# Capacitive turn-on loss of a hard-switched half bridge

Two identical transistors form a half bridge on a constant bus voltage $V$. When one of them turns on against the full bus voltage, its channel dissipates the capacitive energy

$$W_\text{cap}=V\,Q(V),$$

where $Q(V)$ is the output charge of one device at the bus voltage. The loss has two parts:

- $E(V)$, the energy that was stored in the output capacitance of the device turning on;
- $V\,Q(V)-E(V)$, the energy lost while the opposite device is charged.

The capacitance may vary with voltage in any way, provided that the charge is a lossless, single-valued function of the voltage. Two derivations follow. The first integrates the power in the channel, and the second balances the energy of the whole cell. A model of a diamond half bridge at 200 V then supplies numbers.

## Circuit, signs and premises

The high-side device H connects the bus to the switch node. The low-side device L connects the node to ground. The node voltage is $u$, and each device voltage is counted from its upper to its lower terminal:

$$v_H=V-u,\qquad v_L=u.$$

Currents are positive downward through the devices, and the load current $I$ is positive out of the node. With this convention the equations hold for n-channel and p-channel devices alike. In a p-channel device the source is the upper terminal.

Each device is a channel in parallel with a capacitance. Its charge $Q(v)$, capacitance $C(v)$ and stored energy $E(v)$ are

$$Q(v)=\int_0^v C(s)\,ds,\qquad E(v)=\int_0^v s\,C(s)\,ds .$$

The zero of charge is therefore at $v=0$. The premises are:

1. The bus voltage is constant.
2. $Q$ depends on the present device voltage alone. It has no hysteresis, and charge exchange with the gate circuit is left out of the model.
3. The low-side device carries no conduction current during the transition, and it holds no stored minority charge.
4. The on-state voltage is set to zero.

The transition starts with $u=0$, when the high-side channel has already taken over the load current. It ends with $u=V$. Hence H goes from $V$ to zero, while L goes from zero to $V$.

## Derivation 1: integrate the power in the channel

**Step 1: find the channel current.** The current through H is the sum of its channel current $i_\text{ch}$ and its displacement current. At the node it divides between the load and the capacitance of L:

$$i_\text{ch}+\frac{dQ(v_H)}{dt}=I+\frac{dQ(v_L)}{dt}.$$

Because $v_H=V-u$ and $V$ is constant, the chain rule gives

$$\frac{dQ(v_H)}{dt}=-C(V-u)\frac{du}{dt},\qquad \frac{dQ(v_L)}{dt}=C(u)\frac{du}{dt}.$$

The channel current is therefore

$$i_\text{ch}=I+\bigl[C(u)+C(V-u)\bigr]\frac{du}{dt}.$$

The channel carries the load current and two capacitive currents. One charges L. The other discharges H and circulates inside H, so it is absent from the current at the terminals of H.

**Step 2: integrate the power.** The power in the channel is $v_H i_\text{ch}$. Its time integral is

$$W=\int (V-u)\,I\,dt+\int_0^V (V-u)\bigl[C(u)+C(V-u)\bigr]du .$$

The first term is the overlap of load current and device voltage. It depends on how long the transition takes. The second term is the capacitive loss $W_\text{cap}$. Its integrand in time is a function of $u$ multiplied by $du/dt$, so its value depends on the end points of $u$ and not on the speed of the transition.

**Step 3: evaluate the part from the device's own capacitance.** Substitute $s=V-u$, so that $du=-ds$ and the limits are exchanged:

$$\int_0^V (V-u)\,C(V-u)\,du=\int_0^V s\,C(s)\,ds=E(V).$$

**Step 4: evaluate the part from the opposite device.** Expand the bracket:

$$\int_0^V (V-u)\,C(u)\,du=V\int_0^V C(u)\,du-\int_0^V u\,C(u)\,du=V\,Q(V)-E(V).$$

**Step 5: add.** The stored energy cancels:

$$W_\text{cap}=E(V)+\bigl[V\,Q(V)-E(V)\bigr]=V\,Q(V).$$

**A check in the time domain.** Take $I=0$, a constant capacitance $C$ in each device and a constant channel resistance $R$. The channel then drives both capacitances, and the voltage across it decays as

$$v_H(t)=V e^{-t/(2RC)}.$$

The dissipated energy is

$$\int_0^\infty \frac{v_H^2}{R}\,dt=\frac{V^2}{R}\,RC=CV^2=V\,Q(V).$$

The resistance cancels. A more conductive channel dissipates the same energy in a shorter time.

## Derivation 2: balance the energy of the cell

This route draws a boundary around both devices and compares the energy that crosses the boundary with the change of energy inside. It obtains the capacitive part of the loss from the charges and stored energies at the start and the end of the transition.

**Step 1: count the charge from the bus.** All current from the bus passes through H to the node. There it feeds the load and the capacitance of L. During the transition, the charge on L rises from zero to $Q(V)$. The bus therefore supplies the charge

$$q_\text{bus}=\int I\,dt+Q(V).$$

At constant bus voltage, the energy supplied is

$$W_\text{bus}=V\,q_\text{bus}=V\int I\,dt+V\,Q(V).$$

**Step 2: subtract what the load receives.** The load current leaves at the node voltage, so the load receives

$$W_\text{load}=\int u\,I\,dt .$$

**Step 3: compare the stored energies.** Before the transition, H stores $E(V)$ and L stores nothing. Afterwards, H stores nothing and L stores $E(V)$. For identical devices the change is

$$\Delta E=\bigl[0+E(V)\bigr]-\bigl[E(V)+0\bigr]=0 .$$

**Step 4: apply energy conservation.** The energy that entered and neither left nor remained stored has been dissipated:

$$W=W_\text{bus}-W_\text{load}-\Delta E=\int (V-u)\,I\,dt+V\,Q(V).$$

The first term is again the overlap loss. The second is the capacitive loss $V\,Q(V)$. The high-side channel is the one dissipative element in the model, so all of this energy becomes heat there.

**Step 5: recover the two parts.** Keep the devices distinct in the balance by writing $Q_H,E_H$ and $Q_L,E_L$. The bus then supplies the capacitive energy $V Q_L(V)$, and the stored energy changes by $E_L(V)-E_H(V)$. Hence

$$W_\text{cap}=E_H(V)+\bigl[V\,Q_L(V)-E_L(V)\bigr].$$

The first term is the energy released by H, to which the bus contributes nothing. The bracket is the energy supplied by the bus for charging L, less the energy that L retains. With identical devices the sum reduces to $V\,Q(V)$.

## What each route assumes

Both routes use a constant bus voltage, a charge that is a function of device voltage, and a low-side device without conduction current. Both need identical devices at one point: the cancellation of $E_H$ against $E_L$. It suffices for this cancellation that the two stored energies at $V$ are equal. The charge in the result is then that of the opposite device.

| Question | Channel integral | Energy balance |
|---|---|---|
| What must be known during the transition? | $v_H+v_L=V$ at each instant | The bus voltage and the load power |
| How does the capacitance enter? | As $C(v)$ along the path | As $Q$ and $E$ at the end points |
| What does the integral or balance give? | Heat in the channel | Heat in the whole cell |
| What locates the heat? | The integrand itself | The premise that the channel alone dissipates |

The difference appears when the loop contains a stray inductance $L_s$ and a series resistance. Then $v_H+v_L$ differs from $V$ while the loop current changes, and the integral of the first route no longer has the form given above. The energy balance still closes for $I=0$ if the loop current is zero at the start and at the end, because the magnetic energy is then zero at both times. The total heat remains $V\,Q(V)$, now shared between the channel and the series resistance. For this extension, $Q$ must be single-valued over every voltage reached during the ringing.

A linear example tests the part due to the opposite device. Let a capacitance $C$ be charged from $V$ through a total resistance $R$ and an inductance $L_s$, with underdamped current

$$i(t)=\frac{V}{\omega L_s}e^{-at}\sin\omega t,\qquad a=\frac{R}{2L_s},\qquad a^2+\omega^2=\frac{1}{L_sC}.$$

With

$$\int_0^\infty e^{-2at}\sin^2\omega t\,dt=\frac{\omega^2}{4a(a^2+\omega^2)},$$

the heat is

$$\int_0^\infty R\,i^2\,dt=\frac{RV^2}{L_s^2}\,\frac{1}{4a(a^2+\omega^2)}=\frac{CV^2}{2}.$$

This equals $V Q-E$ for a linear capacitance, since $Q=CV$ and $E=CV^2/2$. The inductance and the resistance have both cancelled.

## Why twice the stored energy is a different quantity

For constant capacitance, $2E(V)=V\,Q(V)$. For a voltage-dependent capacitance the two quantities can differ. From the definitions,

$$V\,Q(V)-2E(V)=\int_0^V (V-2v)\,C(v)\,dv .$$

Pair the voltage $v$ with $V-v$, at which the weight $V-2v$ has the opposite sign:

$$V\,Q(V)-2E(V)=\int_0^{V/2}(V-2v)\bigl[C(v)-C(V-v)\bigr]dv .$$

If $C$ falls as the voltage rises, the integrand is positive inside the interval. Then $2E(V)$ is smaller than the turn-on loss, and the opposite device accounts for more than half of that loss.

Two equivalent capacitances keep the quantities apart:

$$C_Q=\frac{Q(V)}{V},\qquad C_E=\frac{2E(V)}{V^2}.$$

The first is the constant capacitance with the same charge at $V$, and the second is the one with the same stored energy. The capacitive turn-on loss is $C_QV^2$.

## A diamond half bridge at 200 V

**The model.** Each device has a uniformly doped p-type diamond drift region with a one-sided, fully depleted space-charge layer. The static dielectric constant of diamond is 5.7 at 300 K (compiled value, Ioffe Institute). The following parameters are assumed:

- ionized net acceptor density in the depleted layer: 10¹⁶ cm$^{-3}$;
- area: 1 mm$^2$;
- built-in voltage $\psi$: 2 V;
- drift-region thickness: 5 µm.

The results below are therefore those of the model device.

With $\varepsilon=\varepsilon_r\varepsilon_0$, elementary charge $q$, acceptor density $N_A$ and area $A$, the depletion width is

$$w(v)=\sqrt{\frac{2\varepsilon(v+\psi)}{qN_A}} .$$

At the bus voltage it is 3.57 µm. This is less than the assumed thickness, so the same formula applies throughout the voltage range. The charge added since $v=0$ is $AqN_A[w(v)-w(0)]$, or

$$Q(v)=K\left(\sqrt{v+\psi}-\sqrt{\psi}\right),\qquad K=A\sqrt{2\varepsilon qN_A}.$$

Differentiation gives $C(v)=K/(2\sqrt{v+\psi})$, which falls with voltage. To integrate $v\,C(v)$, write $v=(v+\psi)-\psi$:

$$E(v)=K\left[\frac{(v+\psi)^{3/2}}{3}-\psi\sqrt{v+\psi}+\frac{2\psi^{3/2}}{3}\right].$$

The bracket vanishes at $v=0$, as it must. For $\psi=0$ the ratio $E/(VQ)$ is $1/3$, compared with $1/2$ for a constant capacitance.

**The energies.** At 200 V the model gives:

| Quantity | Value |
|---|---|
| Output charge $Q(V)$ | 5.15 nC |
| Charge-equivalent capacitance $C_Q$ | 25.7 pF |
| Energy-equivalent capacitance $C_E$ | 18.7 pF |
| Own stored energy $E(V)$ | 0.374 µJ |
| Part from the opposite device, $VQ(V)-E(V)$ | 0.655 µJ |
| Capacitive turn-on loss $VQ(V)$ | 1.03 µJ |

Direct numerical integration of the channel power reproduces both parts and their sum. Taking $2E(V)$ as the loss would give 0.748 µJ, which is too small by 27.3 percent of the correct value.

The bus voltage $V$ is varied up to 200 V in the figure, which shows the capacitive turn-on loss, its two parts and $2E(V)$ for the model device, with the acceptor density fixed at 10¹⁶ cm$^{-3}$, the area at 1 mm$^2$ and the built-in voltage at 2 V. The loss $VQ(V)$ rises above $2E(V)$ by a margin that widens with voltage, and the part from the opposite device stays larger than the device's own stored energy.

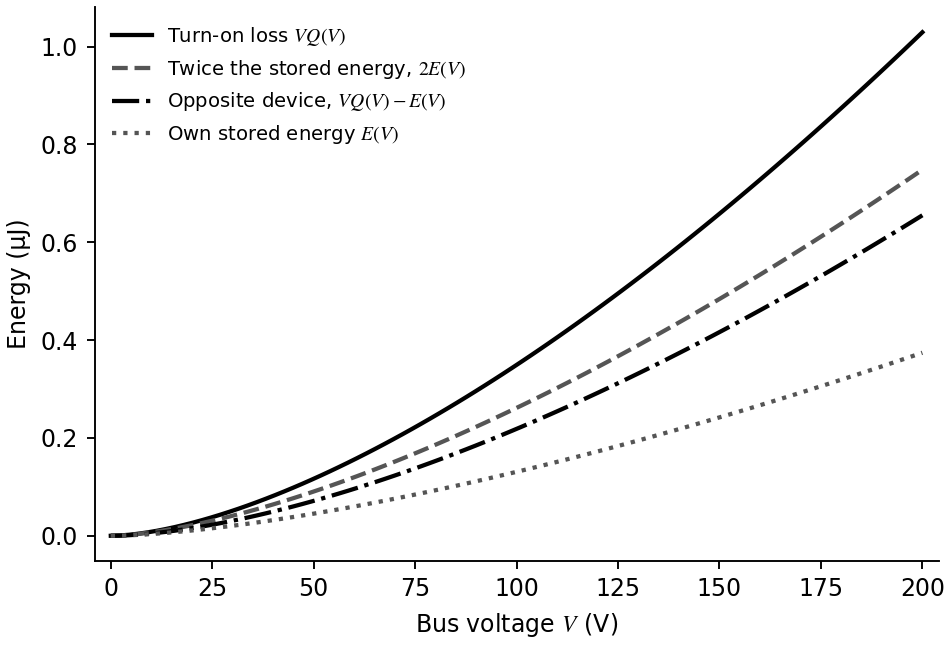

**Unequal areas.** The formula for distinct devices shows which area costs more. Doubling the area of H alone adds $E(V)$ and raises the loss to 1.40 µJ. Doubling the area of L alone adds $VQ(V)-E(V)$ and raises it to 1.68 µJ. In this model, extra area in the opposite device is the more expensive choice for this turn-on.

## From one transition to average power

Let the load current be positive and constant. When H turns off, assume that its channel current stops before the node moves and that the load then brings the node from $V$ to zero before L turns on. With both channels off, the node equation becomes

$$I=-\bigl[C(u)+C(V-u)\bigr]\frac{du}{dt}.$$

No channel conducts, so this transition has no channel loss. The energy delivered to the load is

$$\int u\,I\,dt=\int_0^V u\bigl[C(u)+C(V-u)\bigr]du=E(V)+\bigl[VQ(V)-E(V)\bigr]=V\,Q(V).$$

The bus supplies the same energy, because it recharges H with $Q(V)$ at voltage $V$. The stored energy is again exchanged between the devices without a net change.

L then turns on and off at zero voltage, so its switching adds no capacitive loss. One switching period contains one hard turn-on, and at switching frequency $f$ the average capacitive power is

$$P_\text{cap}=f\,V\,Q(V).$$

At an assumed frequency of 500 kHz, the model half bridge dissipates 0.515 W by this mechanism, all of it in the high-side channel. The overlap loss is added separately.